# Does the Fang–Howard error survive a finite oxide barrier?

**Question.** For an electron in a uniform field against a hard wall, I find that the optimised Fang–Howard function gives

$$E_{\rm FH}=\frac38\,12^{2/3}\left(\frac{\hbar^2q^2F^2}{m_z}\right)^{1/3},$$

which lies above the Airy ground level by 5.9 percent whatever the field and the mass. Both calculations make the wave function vanish at the interface. What happens to this percentage if the oxide barrier is finite? I have in mind a silicon (110) sidewall at 1 MV/cm.

---

## Answer

The Fang–Howard energy stays where it is, but the true level moves down. To first order the level falls by $qF\lambda$, where $\lambda$ is a penetration length. In the sidewall model below, this shift is larger than the original Fang–Howard error, and the percentage comes to depend on field and mass.

### Conventions and model

Let $z$ point from the interface into the silicon, let $q>0$ be the elementary charge, and let $F>0$ be the field magnitude in the silicon. Energies are measured from the conduction band edge on the silicon side of the interface. The potential energy is

$$V(z)=\begin{cases}qFz, & z>0\\ V_0, & z<0.\end{cases}$$

The electron has one parabolic band, with mass $m_z$ along the surface normal in the silicon and $m_b$ in the barrier. In-plane motion is left out. The surface orientation enters through $m_z$. The hard wall is the limit $V_0\to\infty$.

### Where the hard wall enters

It enters twice. The first place is the trial function

$$\psi_b(z)=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2}\quad(z>0),\qquad \psi_b(z)=0\quad(z\le 0).$$

Its kinetic energy is $\hbar^2b^2/(8m_z)$ and its mean position is $3/b$, so

$$E(b)=\frac{\hbar^2b^2}{8m_z}+\frac{3qF}{b}.$$

Setting $dE/db=0$ gives $b^3=12m_zqF/\hbar^2$, and inserting this gives the $E_{\rm FH}$ of the question.

The second place is the exact level. With the length

$$\ell=\left(\frac{\hbar^2}{2m_zqF}\right)^{1/3},$$

the solution that decays into the silicon is $\mathrm{Ai}(z/\ell-\varepsilon)$ with $\varepsilon=E/(qF\ell)$. The hard wall demands $\mathrm{Ai}(-\varepsilon)=0$. The lowest root is $\varepsilon=a_1$, with $a_1=$ 2.3381, so $E_0=a_1qF\ell$. The ratio

$$\frac{E_{\rm FH}}{E_0}=\frac{3}{8}\,\frac{12^{2/3}\,2^{1/3}}{a_1}\equiv 1+\Delta_0$$

contains neither field nor mass.

Now make $V_0$ finite. The function $\psi_b$ is still an admissible trial function. It vanishes in the barrier, so it collects no energy there, and $E(b)$ and its minimum are unchanged. Any change in the error therefore comes from the exact level.

### The first correction

For $E<V_0$ the wave function in the barrier is proportional to $e^{\kappa z}$ with $\kappa=\sqrt{2m_b(V_0-E)}/\hbar$. Continuity of $\psi$ and of $\psi'/m$ at $z=0$ gives

$$\psi(0)=\frac{m_b}{m_z\kappa}\,\psi'(0^+).$$

Define the penetration length at large barrier height,

$$\lambda=\frac{\hbar}{m_z}\sqrt{\frac{m_b}{2V_0}}.$$

The matching condition then reads

$$\mathrm{Ai}(-\varepsilon)=\frac{\lambda/\ell}{\sqrt{1-E/V_0}}\;\mathrm{Ai}'(-\varepsilon).$$

Write $\varepsilon=a_1-\delta$. The Airy equation gives $\mathrm{Ai}''(-a_1)=-a_1\mathrm{Ai}(-a_1)=0$. Hence the left side is $\delta\,\mathrm{Ai}'(-a_1)+O(\delta^3)$, and the derivative on the right is $\mathrm{Ai}'(-a_1)+O(\delta^2)$. To lowest order $\delta=\lambda/\ell$, so

$$\boxed{E=E_0-qF\lambda+O(V_0^{-3/2})}$$

The order of the remainder follows because $\lambda\propto V_0^{-1/2}$: both the cubic terms in $\delta$ and the product of $\lambda$ with $E/V_0$ scale as $V_0^{-3/2}$.

There is a direct reading of this result. To first order, $\psi(0)=\lambda\psi'(0)$ places the extrapolated zero of the wave function at $z=-\lambda$. A hard wall moved there, with the linear potential continued to it, lowers the level by $qF\lambda$.

For the relative error of the Fang–Howard energy this means

$$\frac{E_{\rm FH}}{E}-1=\Delta_0+(1+\Delta_0)\,\frac{\lambda}{a_1\ell}+O(V_0^{-1}).$$

The new term scales as

$$\frac{\lambda}{\ell}\propto F^{1/3}\,m_z^{-2/3}\,m_b^{1/2}\,V_0^{-1/2}.$$

Dividing the field by eight halves it.

### Do not take the slope from the Fang–Howard function

Let $\psi_0$ be the normalised hard-wall state and $\psi$ the state with the finite barrier. Multiply each Schrödinger equation by the other function, subtract, and integrate over $z>0$. To first order in $\lambda$,

$$E-E_0=-\frac{\hbar^2}{2m_z}\,\lambda\,[\psi_0'(0)]^2 .$$

For the exact $\psi_0$, multiplying its Schrödinger equation by $\psi_0'$ and integrating gives $[\psi_0'(0)]^2=2m_zqF/\hbar^2$. This returns the shift $-qF\lambda$.

The optimised Fang–Howard function instead has

$$[\psi_b'(0)]^2=\frac{b^3}{2}=\frac{6m_zqF}{\hbar^2}.$$

Inserted in the same formula, it would give $-3qF\lambda$, a shift three times too large. Its energy error is second order in the error of the wave function, but its slope at the wall has no such protection.

### Size at the sidewall

Take the field of 1 MV/cm and these assumed model parameters: $m_z$ equal to 0.3 electron masses, $m_b$ equal to 0.5 electron masses, and $V_0$ equal to 3 eV. The lengths are then $\ell=$ 1.08 nm and $\lambda=$ 0.266 nm, and the first-order shift is

$qF\lambda=$ 26.6 meV.

The hard-wall Fang–Howard error is $E_{\rm FH}-E_0=$ 15.0 meV, which is smaller. Solving the matching condition numerically, with the energy kept in $\kappa$, gives a shift of 26.4 meV. The first-order shift agrees with it to within 2 percent.

The Fang–Howard energy is 268 meV in every row of this table:

| Exact problem used for comparison | Ground level (meV) | Fang–Howard error (%) |
|---|---:|---:|
| Hard wall | 253 | 5.9 |
| Finite barrier, $E_0-qF\lambda$ | 227 | 18.3 |
| Finite barrier, numerical root | 227 | 18.3 |

The linear term in the error formula adds 11.1 percentage points to the hard-wall value, for a sum of 17.0 percent. The second row is higher because it divides by the shifted level and so retains higher powers of $\lambda/(a_1\ell)$.

The Fang–Howard error falls towards the hard-wall value as the barrier is raised, and the linear formula, which lies below the numerical result, approaches it at large $V_0$. Both are plotted against $V_0$ for a field of 1 MV/cm, with $m_z$ and $m_b$ held at 0.3 and 0.5 electron masses. The vertical line marks the assumed barrier of 3 eV.

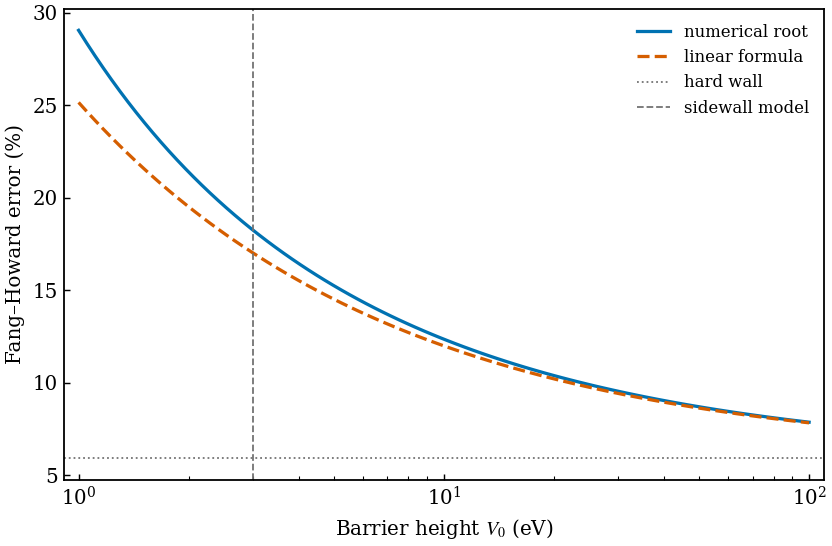

So the 5.9 percent belongs to the hard-wall problem. For this finite-barrier model, the larger part of the Fang–Howard error comes from forcing the wave function to vanish at the interface, and the smaller part from its shape inside the silicon.